# Site blocking and the logarithmic uptake law

## Where the assumption enters

In the modification step of a cyclic etch, a surface with a fixed number of equivalent adsorption sites is exposed to a fluorine-bearing gas. The coverage $\theta$ is the fraction of sites that carry a fluorine atom, and $\theta=0$ at time $t=0$. The model has four premises.

1. The temperature $T$ and the incident flux are constant during the exposure.
2. During the exposure, adsorbed fluorine does not desorb, enter the bulk or leave in an etch product.
3. Uptake is activated, with a barrier $E_0+\alpha\theta$, where $\alpha>0$ is an energy. The prefactor $\nu$, which contains the flux and the number of atoms deposited per event, does not depend on coverage.
4. An uptake event needs $n$ vacant sites, and sites are occupied independently of one another, so that the required sites are vacant with probability $(1-\theta)^n$. We take $n=1$ for an F atom and $n=2$ for an F$_2$ molecule that dissociates onto a pair of neighbouring sites.

With Boltzmann's constant $k_B$, the uptake rate is

$$
r=\frac{d\theta}{dt}=k_0\,(1-\theta)^n\,e^{-b\theta},\qquad k_0=\nu e^{-E_0/k_BT},\qquad b=\frac{\alpha}{k_BT}. \tag{1}
$$

Here $k_0$ is the initial rate, and $b$ is the rise of the barrier over a full layer in units of $k_BT$.

The assumption to be examined is the neglect of site blocking: the factor $(1-\theta)^n$ is replaced by 1, which amounts to setting $n=0$. Equation (1) then separates as $e^{b\theta}d\theta=k_0\,dt$ and integrates to $(e^{b\theta}-1)/b=k_0t$. Writing $\theta_0$ for the coverage under this assumption, we obtain the logarithmic law

$$
\theta_0(t)=\frac{k_BT}{\alpha}\ln\!\left(1+\frac{\alpha k_0t}{k_BT}\right)=\frac{1}{b}\ln(1+bk_0t). \tag{2}
$$

Its rate, $k_0/(1+bk_0t)$, falls as $1/t$ at long times. The time integral of this rate diverges, so the uptake slows without saturating. The law reaches $\theta_0=1$ at

$$
t_*=\frac{e^b-1}{bk_0}, \tag{3}
$$

and beyond $t_*$ it cannot represent a fraction of occupied sites.

## The solution with blocking

With the blocking factor kept, Eq. (1) is still separable:

$$
k_0t=\int_0^\theta\frac{e^{bx}}{(1-x)^n}\,dx. \tag{4}
$$

The integrand exceeds $e^{bx}$ for $0<x<1$. A given coverage therefore takes longer to reach than under Eq. (2), and $\theta(t)<\theta_0(t)$ for $t>0$.

Define the exponential integrals $\mathcal{E}_n(z)=\int_1^\infty w^{-n}e^{-zw}\,dw$. The substitution $y=1-x$ turns the right side of Eq. (4) into $e^b\int_{1-\theta}^1y^{-n}e^{-by}\,dy$. Written as the difference of two integrals that extend to infinity, this gives

$$
k_0t=e^b\left[(1-\theta)^{1-n}\,\mathcal{E}_n\big(b(1-\theta)\big)-\mathcal{E}_n(b)\right]. \tag{5}
$$

For $n=1$ and $n=2$ the integral in Eq. (4) increases monotonically from zero to infinity as $\theta$ goes from 0 to 1. Equation (5) thus has one root $\theta<1$ for each $t$. We call this root the full solution.

## The first correction

To obtain an explicit correction, introduce

$$
u=b\theta,\qquad s=bk_0t,\qquad \varepsilon=\frac1b=\frac{k_BT}{\alpha}.
$$

Equation (4) becomes $s=\int_0^u e^v(1-\varepsilon v)^{-n}dv$, so in these variables blocking enters through the single parameter $\varepsilon$. Because $\varepsilon v\le\theta<1$, the binomial series

$$
(1-\varepsilon v)^{-n}=1+n\varepsilon v+\tfrac12n(n+1)\varepsilon^2v^2+\dots
$$

converges uniformly on the range of integration. Integrating term by term gives

$$
s=e^u-1+n\varepsilon\left[(u-1)e^u+1\right]+\tfrac12n(n+1)\varepsilon^2\left[(u^2-2u+2)e^u-2\right]+O(\varepsilon^3). \tag{6}
$$

We invert this relation at fixed $s$ by setting $u=L+\varepsilon u_1+\varepsilon^2u_2+\dots$. At order zero, $L=\ln(1+s)=b\theta_0$, which is the logarithmic law. The terms of order $\varepsilon$ require

$$
e^Lu_1+n\left[(L-1)e^L+1\right]=0,
$$

so that

$$
u_1=-ng,\qquad g=L-1+e^{-L}.
$$

In the original variables $\theta=\theta_0+\delta\theta+O(\varepsilon^3)$, with the first correction

$$
\boxed{\;\delta\theta=-n\left(\frac{k_BT}{\alpha}\right)^2\left[\ln(1+s)-\frac{s}{1+s}\right],\qquad s=\frac{\alpha k_0t}{k_BT}.\;} \tag{7}
$$

Relative to the logarithmic law, the correction is

$$
\frac{\delta\theta}{\theta_0}=-\frac{nk_BT}{\alpha}\left[1-\frac{1-e^{-L}}{L}\right]. \tag{8}
$$

The fraction inside the bracket equals $\int_0^1e^{-Ly}dy$, which decreases from 1 to 0 as $L$ grows. The first correction is therefore negative, and its relative size rises with exposure from zero towards $nk_BT/\alpha$.

### The range of the first correction

The terms of order $\varepsilon^2$ in Eq. (6), divided by $e^L$, give

$$
u_2+\tfrac12u_1^2+nLu_1+\tfrac12n(n+1)\left(L^2-2L+2-2e^{-L}\right)=0.
$$

The last parenthesis equals $L^2-2g$. With $u_1=-ng$,

$$
u_2=n^2g\left(L-\tfrac12g\right)-\tfrac12n(n+1)\left(L^2-2g\right), \tag{9}
$$

and the second correction to the coverage is $\varepsilon^3u_2$. Its ratio to the first is $\varepsilon u_2/u_1$. For small $L$, where $g=L^2/2-L^3/6+\dots$, this ratio approaches $-(2n-1)\theta_0/3$. For large $L$, where $g$ approaches $L-1$, its leading term is $\theta_0/2$. Two different quantities thus govern the expansion: $nk_BT/\alpha$ sets the relative size of the first correction, while the coverage sets the size of the second correction relative to the first.

## Blocking as a steeper barrier

The blocking factor can be moved into the exponent of Eq. (1), where it adds $-nk_BT\ln(1-\theta)$ to the barrier. The slope of this effective barrier is

$$
\alpha_{\mathrm{eff}}(\theta)=-k_BT\,\frac{d\ln r}{d\theta}=\alpha+\frac{nk_BT}{1-\theta}. \tag{10}
$$

At low coverage it equals $\alpha+nk_BT$, which corresponds to replacing $b$ by $b+n$. To compare this replacement with Eq. (7), define

$$
\Theta(\beta)=\frac1\beta\ln(1+\beta k_0t),
$$

so that $\theta_0=\Theta(b)$. Differentiation gives

$$
n\,\Theta'(b)=-\frac{n}{b^2}\left[\ln(1+s)-\frac{s}{1+s}\right]=\delta\theta.
$$

To first order, then, blocking preserves the logarithmic form and changes its parameter from $\alpha$ to $\alpha+nk_BT$. At this order an uptake curve at one temperature determines the sum $\alpha+nk_BT$ and does not separate its two terms.

The same function brackets the full solution. Suppose that $\theta_0<1$. The function $-\ln(1-x)$ is convex, so on $0\le x\le\theta_0$ it lies above its tangent at the origin and below its chord:

$$
x\le-\ln(1-x)\le cx,\qquad c=-\frac{\ln(1-\theta_0)}{\theta_0}.
$$

Since $\theta<\theta_0$, the integrand of Eq. (4) lies between $e^{(b+n)x}$ and $e^{(b+nc)x}$ over the whole range of integration. A larger integrand accumulates the value $k_0t$ at a smaller upper limit, and hence

$$
\Theta(b+nc)\le\theta\le\Theta(b+n). \tag{11}
$$

These bounds hold for every $b>0$ and $0<t<t_*$, without an expansion in $\varepsilon$.

## Exposure time and saturation

The time needed to reach a prescribed coverage responds differently from the coverage at a prescribed time. Let $t_0=(e^{b\theta}-1)/(bk_0)$ be the time that Eq. (2) assigns to a coverage $\theta$. By Eq. (4), $t/t_0$ is the mean of $(1-x)^{-n}$ over $0\le x\le\theta$ with weight $e^{bx}$. On that interval $1+nx\le(1-x)^{-n}\le(1-\theta)^{-n}$, and averaging gives

$$
1+n\left[\frac{\theta}{1-e^{-b\theta}}-\frac1b\right]\le\frac{t}{t_0}\le\frac{1}{(1-\theta)^n}. \tag{12}
$$

The left side is the first-order result of Eq. (6). For $b\to\infty$ at fixed $\theta$ it tends to $1+n\theta$. A steep barrier therefore suppresses the relative correction to the coverage, Eq. (8), but leaves a finite relative correction to the exposure time.

The remaining dependence on exposure is measured by the slope $S=d\theta/d\ln t=rt$. Without blocking it is $S_0=s/[b(1+s)]$, which tends to the constant $k_BT/\alpha$. Differentiating Eq. (7) with respect to $\ln t$ gives

$$
S=S_0-nS_0^2+O(\varepsilon^3). \tag{13}
$$

The first correction lowers the slope, but for $b>n$ the corrected slope still tends to a positive constant. Saturation does not appear at this order.

It follows instead from Eq. (5) as $\theta\to1$. For small $z$, $\mathcal{E}_1(z)=-\gamma-\ln z+O(z)$, with Euler's constant $\gamma$, and $\mathcal{E}_2(z)\to1$. With $\tau=e^b/k_0$, the vacant fraction at long times is

$$
1-\theta\simeq\frac1b\exp\!\left[-\gamma-\mathcal{E}_1(b)-\frac t\tau\right]\quad(n=1),\qquad 1-\theta\simeq\frac\tau t\quad(n=2). \tag{14}
$$

The absence of saturation in Eq. (2) is thus a consequence of setting $n=0$. For $b>n$, the two terms of Eq. (10) are equal at $\theta_c=1-n/b$. Below this coverage the rising barrier contributes more to $-d\ln r/d\theta$, and above it blocking contributes more.

## Size of the correction for fluorine on TiN

Consider a model of a TiN surface that takes up fluorine at 400 K. We assume a barrier slope $\alpha$ = 0.5 eV and an initial rate $k_0$ = 100 s$^{-1}$, and use the same values for both $n$ in order to isolate the effect of blocking. The numbers below belong to this model and are not measured properties of TiN.

The thermal energy is $k_BT$ = 34.5 meV, so $b$ = 14.5. The limiting relative size of the first correction, $nk_BT/\alpha$, is 6.9% for $n=1$ and 13.8% for $n=2$. The corresponding low-coverage slopes $\alpha+nk_BT$ are 0.534 eV and 0.569 eV. The table compares the logarithmic law (2), its corrected form with Eq. (7), and the full solution of Eq. (5).

| $t$ (s) | $\theta_0$ | $\theta_0+\delta\theta$, $n=1$ | full, $n=1$ | $\theta_0+\delta\theta$, $n=2$ | full, $n=2$ |
|---|---|---|---|---|---|
| 0.01 | 0.189 | 0.180 | 0.180 | 0.172 | 0.172 |
| 0.1 | 0.344 | 0.325 | 0.323 | 0.306 | 0.305 |
| 1 | 0.502 | 0.472 | 0.466 | 0.442 | 0.437 |
| 10 | 0.661 | 0.620 | 0.606 | 0.579 | 0.564 |
| 100 | 0.819 | 0.768 | 0.740 | 0.716 | 0.683 |
| 1000 | 0.978 | 0.915 | 0.863 | 0.853 | 0.792 |

**Coverage at a given exposure.** After 1 s, the first correction lowers the coverage by 5.9% for $n=1$ and by 11.9% for $n=2$. The full solution lies 7.1% and 13.0% below $\theta_0$, respectively. Adding the second correction, Eq. (9), brings the coverages closer to the full solution, to 0.467 and 0.437. For $n=1$, Eq. (11) confines the coverage to the interval from 0.464 to 0.474.

The blocking factor itself has by then fallen to 0.53 for $n=1$ and to 0.32 for $n=2$. In both cases the relative change of the coverage is smaller than that of this factor.

For $n=1$, the first correction accounts for 98% of the full difference $\theta-\theta_0$ at 0.01 s. This share falls to 84% at 1 s and to 55% at 1000 s, as the coverage grows.

**Exposure for a given coverage.** The logarithmic law reaches $\theta$ = 0.5 after 0.973 s. With blocking, the time is longer by a factor of 1.78 for $n=1$ and 3.20 for $n=2$. The first-order factors from Eq. (12), which are lower bounds, are 1.43 and 1.86.

**Approach to a full layer.** Equation (2) fills the layer at $t_*$ = 1370 s, when the full solution has reached 0.879 for $n=1$ and 0.806 for $n=2$. The time scale of the final approach in Eq. (14) is $\tau$ = 1.99 × 10⁴ s. The crossover coverages $\theta_c$ are 0.931 and 0.862. Each full solution in the table lies below its crossover, so the rising barrier is the larger cause of the slowing throughout the tabulated range.

The exposure time $t$ runs along the logarithmic axis of the figure, which compares the coverage from the logarithmic law, its corrected form and the full solution at $T$ = 400 K, $\alpha$ = 0.5 eV and $k_0$ = 100 s$^{-1}$. For both $n=1$ and $n=2$, the corrected law follows the full solution closely at low coverage, but it continues as a nearly straight line with a smaller slope than $\theta_0$. The full solutions bend away from these lines and stay below a full layer, which the logarithmic law crosses at $t_*$.

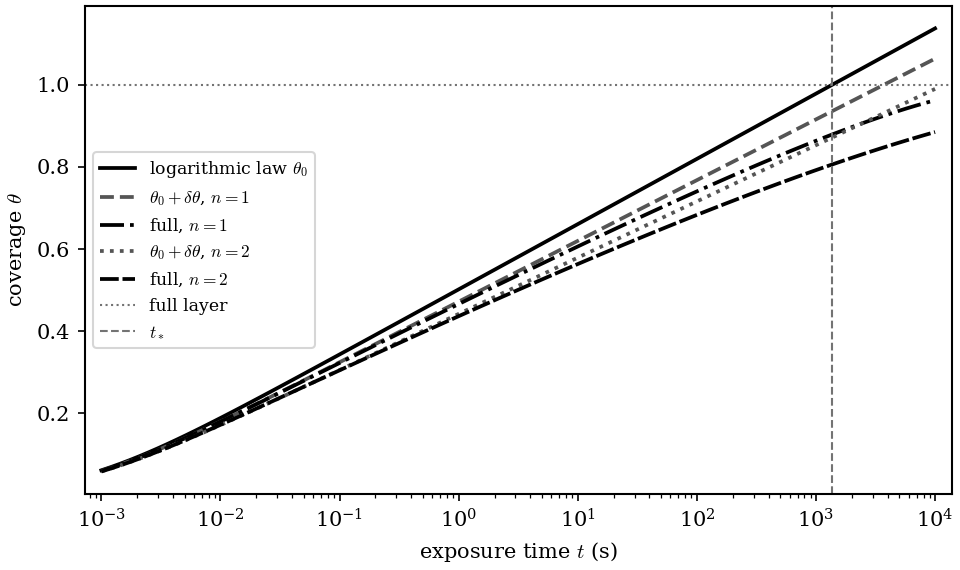

**Etch per cycle.** Suppose that the removal step takes off an amount of material proportional to $\theta$ and restores the bare surface. The etch per cycle then has the same relative correction as the coverage, and its sensitivity to the exposure time is $d\ln\theta/d\ln t=S/\theta$. At 1 s this sensitivity is 0.137 without blocking, while the full solution gives 0.132 for $n=1$ and 0.129 for $n=2$. At this exposure, blocking reduces the model's etch per cycle by 7.1% or 13.0%, and in both cases it reduces the sensitivity to exposure time by less than a tenth.